## Photon transfer slope with several carriers per photon: a silicon CCD at 254 nm

The photon transfer method finds the conversion gain of a sensor from the slope of signal variance against mean signal. When one absorbed photon can release more than one electron, this slope is the gain multiplied by $m+F$, where $m$ is the mean number of electrons per photon and $F$ the ratio of its variance to its mean. The derivation below also shows how a visible reference measures $m+F$, and how closely this sum confines $m$ itself.

### Premises and conventions

The output is counted in digital numbers (DN). The gain $K$ is the output per collected electron, in DN per electron. Angle brackets denote expectation values over repeated exposures.

1. The number $N$ of photons absorbed in a pixel during one exposure is Poisson distributed with mean $\mu$.
2. Photon $i$ releases $n_i$ electron–hole pairs. The $n_i$ are independent of each other and of $N$, and share one distribution with
$$\langle n\rangle=m,\qquad \operatorname{Var}n=Fm .$$
3. All electrons released by a photon are collected in the pixel where it was absorbed. The section on incomplete collection relaxes this premise.
4. The readout is linear. With offset $S_0$, dark charge $D$ and read noise $R$ of zero mean,
$$S=S_0+K(Q+D)+R,\qquad Q=\sum_{i=1}^{N}n_i .$$
Here $Q$, $D$ and $R$ are independent, and the distributions of $D$ and $R$ do not depend on the illumination.
5. $K$, $m$ and $F$ are the same for all pixels. The quantities $\mu$, $S_0$ and the dark charge may differ from pixel to pixel.

### Mean and variance of the charge

For a Poisson variable,
$$\langle N(N-1)\rangle=\sum_{k=2}^{\infty}k(k-1)\,e^{-\mu}\frac{\mu^k}{k!}=\mu^2 ,$$
so that $\operatorname{Var}N=\mu^2+\mu-\mu^2=\mu$.

Hold $N$ fixed first. The charge is then a sum of $N$ independent terms, and both means and variances add:
$$\langle Q\,|\,N\rangle=Nm,\qquad \operatorname{Var}(Q\,|\,N)=NFm .$$

Averaging the first expression over $N$ gives
$$\langle Q\rangle=\mu m .$$

The law of total variance adds the average of the conditional variance to the variance of the conditional mean:
$$\operatorname{Var}Q=\langle NFm\rangle+\operatorname{Var}(Nm)=\mu Fm+\mu m^2=\mu m\,(m+F).$$

The term $\mu Fm$ comes from the random yield of each photon. The term $\mu m^2$ comes from the random number of photons, each of which brings $m$ electrons on average. Division by the mean gives
$$\frac{\operatorname{Var}Q}{\langle Q\rangle}=m+F=\frac{\langle n^2\rangle}{\langle n\rangle}, \tag{1}$$
where the last form follows from $\langle n^2\rangle=Fm+m^2$.

### From charge to the measured slope

Let $s$ be the mean signal due to light, obtained by subtracting the mean of dark frames with the same exposure time. Premise 4 gives
$$s=K\langle Q\rangle=K\mu m .$$

The variances of the independent contributions add:
$$\operatorname{Var}S=K^2\operatorname{Var}Q+V_0,\qquad V_0=K^2\operatorname{Var}D+\operatorname{Var}R .$$

Inserting (1) and replacing $K\langle Q\rangle$ by $s$ yields
$$\operatorname{Var}S=V_0+K(m+F)\,s . \tag{2}$$

The variance in (2) is a variance in time, whereas a single frame also contains the fixed differences between pixels. Take two independent frames $S_j^{(1)}$ and $S_j^{(2)}$ under the same illumination, with $j$ labelling the pixel. Their expectation values agree in each pixel, so the difference has zero mean and twice the variance of one frame:
$$\tfrac12\left\langle\left(S_j^{(1)}-S_j^{(2)}\right)^2\right\rangle=\operatorname{Var}S_j .$$

Averaging over the pixels, marked by a bar, keeps the form of (2) because (2) is linear in $s$ and its slope is common to all pixels:
$$\overline{\operatorname{Var}S}=\overline{V_0}+K(m+F)\,\bar s .$$

At fixed exposure time $\overline{V_0}$ is constant, so a change of light level gives the slope
$$g=K(m+F). \tag{3}$$

### The visible reference

Suppose that each absorbed photon creates at least one pair, that the photon alone supplies the energy, and that each pair costs at least the band gap $E_g$. A photon of vacuum wavelength $\lambda$ then creates an integer number of pairs with
$$1\le n\le M,\qquad M=\left\lfloor\frac{hc}{\lambda E_g}\right\rfloor . \tag{4}$$

If the photon energy lies between $E_g$ and $2E_g$, then $M=1$ and $n=1$ for each photon. Hence $m=1$ and $F=0$, and (3) gives the visible slope
$$g_{\rm vis}=K .$$

With the same readout, the ratio of the two slopes is therefore
$$r\equiv\frac{g_{\rm UV}}{g_{\rm vis}}=m+F . \tag{5}$$

Taking the ultraviolet slope for the gain overstates $K$ by the factor $m+F$, and understates the collected charge $s/K$ by the same factor.

### What the sum says about the yield

The ratio $r$ is one number, while $m$ and $F$ are two. Since $n$ is an integer within the limits (4), $r$ nevertheless confines $m$ to an interval.

**Upper bound.** No integer lies between 1 and 2, so $(n-1)(n-2)\ge0$, or $n^2\ge3n-2$. Taking the expectation value and using $\langle n^2\rangle=rm$ gives $rm\ge3m-2$. For $r<3$ this means
$$m\le\frac{2}{3-r}.$$

**Lower bound.** For $1\le n\le M$ with $M\ge2$, $(n-1)(M-n)\ge0$, or $n^2\le(M+1)n-M$. The expectation value gives $rm\le(M+1)m-M$. Because $n^2\le Mn$ implies $r\le M$, the difference $M+1-r$ is positive, and
$$m\ge\frac{M}{M+1-r}.$$

Together,
$$\frac{M}{M+1-r}\le m\le\frac{2}{3-r},\qquad F=r-m . \tag{6}$$

The upper bound is reached when photons give one or two pairs, the lower one when they give one or $M$ pairs.

The first case shows what happens for a yield slightly above one. If a second pair appears with probability $p$, then $m=1+p$ and $\langle n^2\rangle=1+3p$, so
$$r-1=\frac{1+3p}{1+p}-1=\frac{2p}{1+p}.$$
As $p\to0$, the excess of the slope ratio over one becomes twice the excess of the yield, $m-1=p$.

### Incomplete collection

Replace premise 3 by the following: each electron is collected with probability $\eta>0$, independently of the others, and is otherwise lost. Of the $n$ electrons from one photon, $q$ are collected. For fixed $n$ this number is binomial, with mean $\eta n$ and variance $\eta(1-\eta)n$. Averaging over $n$ as before gives
$$\langle q\rangle=\eta m,\qquad \operatorname{Var}q=\eta(1-\eta)m+\eta^2Fm .$$

The derivation of (1) holds with $q$ in place of $n$, so the slope becomes
$$g=K\left(\langle q\rangle+\frac{\operatorname{Var}q}{\langle q\rangle}\right)=K\left[1+\eta(m+F-1)\right]. \tag{7}$$

For $m=1$ and $F=0$ the bracket equals one whatever the value of $\eta$. The visible slope thus still gives $K$, while the ultraviolet slope ratio yields $1+\eta(m+F-1)$. It equals $m+F$ when $\eta=1$.

### Numerical illustration

Consider a silicon CCD at 300 K that satisfies premises 1 to 5, including complete collection. The compiled band gap of silicon at this temperature is 1.12 eV (Wing 2021).

At 254 nm the photon energy is 4.88 eV, and (4) gives $M=$ 4. The reference wavelength is 600 nm, with a photon energy of 2.07 eV. This lies above $E_g$ and below $2E_g=$ 2.24 eV, so each absorbed reference photon gives one pair.

The following made-up readings, taken with equal exposure times, are treated as expectation values. The variances come from frame differences.

| Mean light signal (DN) | Variance at 600 nm (DN²) | Variance at 254 nm (DN²) |
|---|---|---|
| 4000 | 2025 | 2505 |
| 16000 | 8025 | 9945 |

The differences between the rows give the slopes:

- visible: $g_{\rm vis}=K=$ 0.500 DN per electron;
- ultraviolet: $g_{\rm UV}=K(m+F)=$ 0.620 DN per electron.

Both lines have the same intercept, $\overline{V_0}=$ 25 DN², as (2) requires for equal dark charge and read noise. From (5),
$$m+F=r=\frac{g_{\rm UV}}{g_{\rm vis}},$$
which equals 1.24. The ultraviolet slope overstates the gain by 24 percent.

The bounds (6) place the mean yield between 1.06 and 1.14 electrons per photon. Correspondingly, $F=r-m$ lies between 0.104 at the largest yield and 0.176 at the smallest.

The two bounds on $m$ meet at $r=1$ and move apart as the slope ratio grows. They are plotted from (6) for $M=$ 4, together with the line $m=r$ that would hold for $F=0$. At the ratio from the readings, $r=$ 1.24, marked by the vertical line, both bounds lie below this line, so the slope ratio itself would overstate the yield.

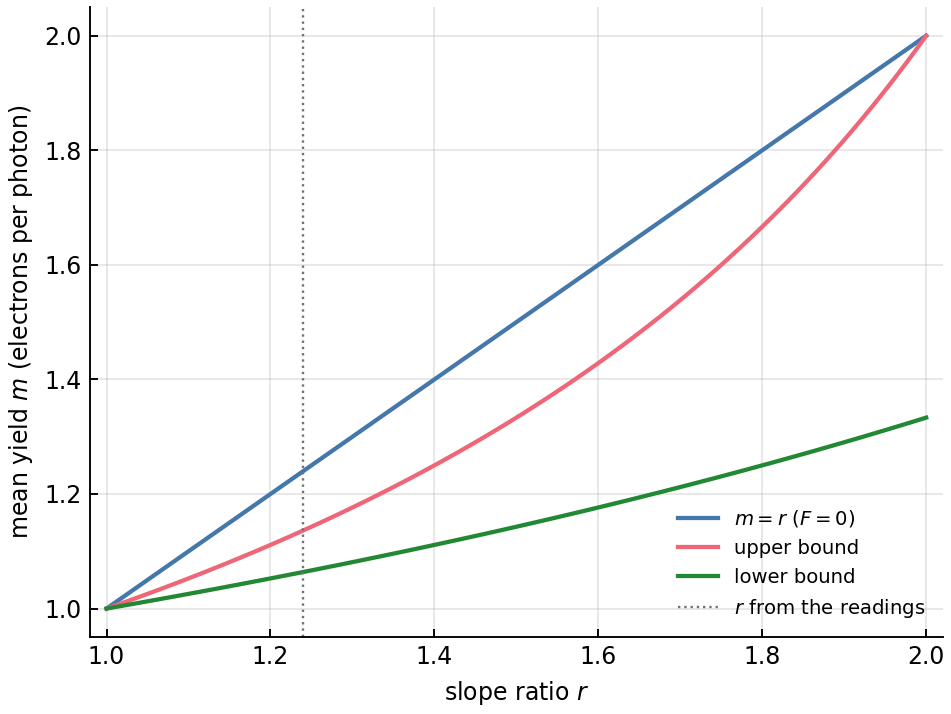

At a light signal of 16000 DN the collected charge is $s/K=$ 32000 electrons. Division by the bounds on $m$ gives between 28160 and 30080 absorbed ultraviolet photons. Using the ultraviolet slope as the gain would instead give a charge of 2.58 × 10⁴ electrons, which is smaller than even the lower bound on the number of photons.